\section*{Equal masses in the parabolic-cylinder solution of a Schottky barrier}

\textbf{Student.} The depletion barrier of a Schottky contact is a piece of a parabola, so the Schr\"odinger equation is solved by parabolic-cylinder functions. The transmission formula comes with the words ``equal masses''. Why should the metal's mass matter, when the electron tunnels through the semiconductor?

\textbf{Lecturer.} Let us find where the mass enters. Take one dimension, normal incidence, zero bias and uniform, fully ionised doping $N$. The depletion edge is sharp, and there is no image force. Measure energies from the conduction-band edge in the bulk, and let $y$ run from the depletion edge at $y=0$ to the metal at $y=W$. With permittivity $\epsilon$ and semiconductor mass $m_s$,
\begin{equation}
V(y)=\frac{q^2N}{2\epsilon}\,y^2=E_b\frac{y^2}{W^2},\qquad
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m_s\epsilon}} .
\end{equation}
This is one half of an oscillator potential with $\hbar\omega=2E_{00}$. What is the natural length?

\textbf{Student.} I would choose $\ell=\hbar/\sqrt{4m_sE_{00}}$ and $z=y/\ell$. Then
\begin{equation}
\psi''+\left(\nu+\tfrac12-\tfrac{z^2}{4}\right)\psi=0,\qquad
\nu=\frac{E}{2E_{00}}-\frac12,\qquad z_W^2=\frac{2E_b}{E_{00}},
\end{equation}
where a prime means $d/dz$ and $z_W=W/\ell$. The even and odd solutions are
\begin{equation}
e=e^{-z^2/4}M\!\left(-\tfrac{\nu}{2},\tfrac12,\tfrac{z^2}{2}\right),\qquad
o=z\,e^{-z^2/4}M\!\left(\tfrac{1-\nu}{2},\tfrac32,\tfrac{z^2}{2}\right),
\end{equation}
with $M$ the confluent hypergeometric function. The metal has not appeared yet.

\textbf{Lecturer.} It appears at $z_W$. Let the metal have mass $m_m$ and let the electron have kinetic energy $K$ there, so $k_m=\sqrt{2m_mK}/\hbar$. I take the kinetic operator as $-\frac{\hbar^2}{2}\frac{d}{dy}\frac1m\frac{d}{dy}$. Integrating across the interface makes $\psi$ and $\psi'/m$ continuous. Equal masses turn the second condition into continuity of $\psi'$.

\textbf{Student.} Then I have a shortcut. Keep $\psi'$ continuous, keep the old amplitudes, and correct the velocities in the ratio of transmitted to incident current.

\textbf{Lecturer.} Count the electrons. With $\psi'$ continuous, $\mathrm{Im}(\psi^*\psi')$ is conserved, so $1-R$ equals the old formula $T_{\rm old}$, evaluated with the actual $k_m$. Your corrected current is $(m_s/m_m)T_{\rm old}$. The sum is
\begin{equation}
R+\frac{m_s}{m_m}T_{\rm old}=1-\left(1-\frac{m_s}{m_m}\right)T_{\rm old},
\end{equation}
which differs from 1 when the masses differ. The matching and the current have to change together.

\textbf{Student.} All right, I shall do the matching. On the left, $\psi=e^{ikz}+r e^{-ikz}$ with $k=\sqrt{E/(2E_{00})}$. In the barrier, $\psi=ae+bo$. Since $e(0)=o'(0)=1$ and $e'(0)=o(0)=0$, I get $a=1+r$ and $b=ik(1-r)$. In the metal the amplitude is $t$ at $z_W$. With all functions taken at $z_W$,
\begin{equation}
ae+bo=t,\qquad ae'+bo'=ip\,t,\qquad
p=\frac{m_s}{m_m}k_m\ell=\sqrt{\frac{m_s}{m_m}\frac{K}{2E_{00}}} .
\end{equation}

\textbf{Lecturer.} The differential equation has no first-derivative term, so $eo'-e'o$ is constant, and at $z=0$ it is 1. Use that to invert.

\textbf{Student.} It gives $a=t(o'-ipo)$ and $b=t(ipe-e')$. Inserting them in $ika+b=2ik$ yields $t$. The current ratio is $(p/k)|t|^2$, so
\begin{equation}
T=\frac{4kp}{(pe+ko')^2+(e'-kpo)^2}.
\end{equation}
That looks like the equal-mass formula!

\textbf{Lecturer.} It has the same form, with $k_m$ replaced by $(m_s/m_m)k_m$. Since $p/k$ is the ratio of the velocities in the metal and in the bulk, the metal enters through its velocity. Now expand the denominator, again using $eo'-e'o=1$:
\begin{equation}
T=\frac{4kp}{Ap^2+2kp+B},\qquad A=e^2+k^2o^2,\qquad B=e'^2+k^2o'^2 .
\end{equation}
$A$, $B$ and $k$ belong to the semiconductor.

\textbf{Student.} So for the first correction I vary $p$. With $s=\ln(m_m/m_s)$ and $K$ held fixed, $p=p_0e^{-s/2}$, where $p_0=\sqrt{K/(2E_{00})}$ is the equal-mass value. Differentiating $\ln T$ at $s=0$ gives
\begin{equation}
\ln\frac{T}{T_0}=c\,s+O(s^2),\qquad
c=\frac12\,\frac{Ap_0^2-B}{Ap_0^2+2kp_0+B}.
\end{equation}
But the sign is odd. For $Ap_0^2>B$, a heavier metal transmits more.

\textbf{Lecturer.} A heavier metal has the lower velocity at the same $K$. Define $g=\sqrt{B/A}$ and $u=\ln(p/g)$. The formula becomes
\begin{equation}
T=\frac{2k}{k+\sqrt{AB}\,\cosh u}.
\end{equation}
The transmission peaks at $u=0$, where $p=g$. If $p$ starts above $g$, a heavier metal first brings it towards the match. Beyond the match, more mass lowers $T$.

\textbf{Student.} Now put in n-type germanium at 4 K. Perhaps the correction is too small to argue about.

\textbf{Lecturer.} For the static dielectric constant I use 16.2, the 300 K value listed by the Ioffe Institute, and I assume that it holds at 4 K. The rest is a model with assumed parameters: doping 0.01 nm$^{-3}$, band bending $E_b=$ 0.6 eV, and 4 equal isotropic valleys with $m_s=$ 0.12 $m_e$. The assumed metal has $m_m=$ 1 $m_e$ and $K=$ 5 eV at the Fermi level. With the states filled as at zero temperature,
\begin{equation}
E=E_F=\frac{\hbar^2}{2m_s}\left(\frac{3\pi^2N}{g_v}\right)^{2/3},
\end{equation}
where $g_v$ is the number of valleys. This gives $E=$ 56.0 meV, while $k_BT$ at 4 K is 0.345 meV.

\textbf{Student.} Then $E_{00}=$ 42.1 meV, $W=$ 10.4 nm and $\nu=$ 0.165. The matching quantities are $p_0=$ 7.71 and $g=$ 2.43, so $p_0$ lies above $g$ and the correction is positive. I find $c=$ 0.410.

\textbf{Lecturer.} And how large is $s$?

\textbf{Student.} It is 2.12, so the first correction to $\ln T$ is 0.868. That multiplies $T_0$ by 2.38. But you asked me to expand in $s$, and $s$ exceeds 1! Why should I trust the first term?

\textbf{Lecturer.} You need not, because we have the whole function. I add two smaller assumed metal masses at the same $K$.

\begin{center}
\begin{tabular}{cccc}
$m_m/m_e$ & $s$ & first correction, $e^{cs}$ & full $T/T_0$\\ \hline
0.13 & 0.0800 & 1.033 & 1.033\\
0.3 & 0.916 & 1.455 & 1.392\\
1 & 2.12 & 2.383 & 1.736
\end{tabular}
\end{center}

\textbf{Student.} In the first row the two agree to better than one part in a hundred. In every row the first correction is too high. Is that an accident of these parameters?

\textbf{Lecturer.} Differentiate once more:
\begin{equation}
\frac{d^2\ln T}{du^2}=-\frac{\sqrt{AB}\,k\cosh u+AB}{\left(k+\sqrt{AB}\cosh u\right)^2}<0 .
\end{equation}
Because $u$ is linear in $s$, $\ln T$ is a concave function of $s$. Your first correction is its tangent at $s=0$, and the tangent to a strictly concave curve lies above it everywhere else. So the first correction overestimates $T$ for any unequal masses, heavier or lighter metal.

\textbf{Student.} Could the full correction still become enormous for some other barrier?

\textbf{Lecturer.} Look at the slope. At any $p$ it is
\begin{equation}
\frac{d\ln T}{ds}=\frac12\,\frac{Ap^2-B}{Ap^2+2kp+B},
\end{equation}
and its magnitude is below $\frac12$, since $A$, $B$, $k$ and $p$ are positive. Hence, for a heavier metal at fixed $K$,
\begin{equation}
\sqrt{\frac{m_s}{m_m}}<\frac{T}{T_0}<\sqrt{\frac{m_m}{m_s}} .
\end{equation}
For the last row of the table the upper bound is 2.89. The peak of $T$ lies at $m_m=m_sp_0^2/g^2$, which is 1.21 $m_e$ here. The metal of the last row is therefore still on the rising side.

The full curve touches the first correction at $m_m=m_s$ and bends away below it on both sides, passing through its peak while the first correction keeps rising. Plotted is $T/T_0$ against the metal mass, both on logarithmic scales, with $K=$ 5 eV, $m_s=$ 0.12 $m_e$, $N=$ 0.01 nm$^{-3}$ and $E_b=$ 0.6 eV held fixed.

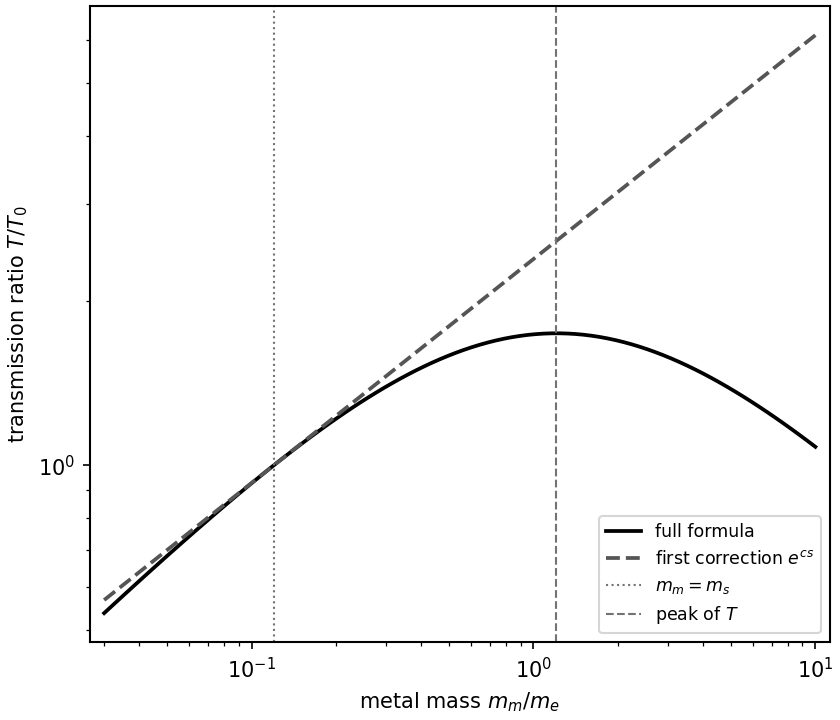

\textbf{Student.} My real aim was to compare with WKB at the Fermi level. The WKB exponent has no metal in it, so perhaps I may ignore all this.

\textbf{Lecturer.} Write it down first, as the bare exponential without a prefactor.

\textbf{Student.} With $\eta=E/E_b$, integrating from the turning point to the metal gives
\begin{equation}
T_{\rm WKB}=\exp\left\{-\frac{E_b}{E_{00}}\left[\sqrt{1-\eta}-\eta\ln\frac{1+\sqrt{1-\eta}}{\sqrt{\eta}}\right]\right\}.
\end{equation}
In parts per million, I get 15.1 for WKB, 19.9 for the equal-mass solution and 34.5 with the assumed metal mass. So the ratio to WKB rises from 1.32 to 2.29.

\textbf{Lecturer.} Compare the two steps on a logarithmic scale.

\textbf{Student.} From WKB to the equal-mass solution, $\ln T$ rises by 0.276. Correcting the mass adds 0.551, which is the larger step. If I had blamed the whole discrepancy on the shape of the barrier, I would have missed a contribution from the metal.

\textbf{Lecturer.} And you would have missed it while using the same parabolic-cylinder functions. In this model, dropping the equal-mass assumption leaves the barrier solution untouched and changes the load at its end. The repair is the replacement
\begin{equation}
k_m\;\longrightarrow\;\frac{m_s}{m_m}\,k_m
\end{equation}
in the equal-mass formula, with $k_m$ computed from the metal's own mass. For masses close together, the factor $e^{cs}$ gives the first correction. For the assumed metal here, it gives 2.38 where the full formula gives 1.74.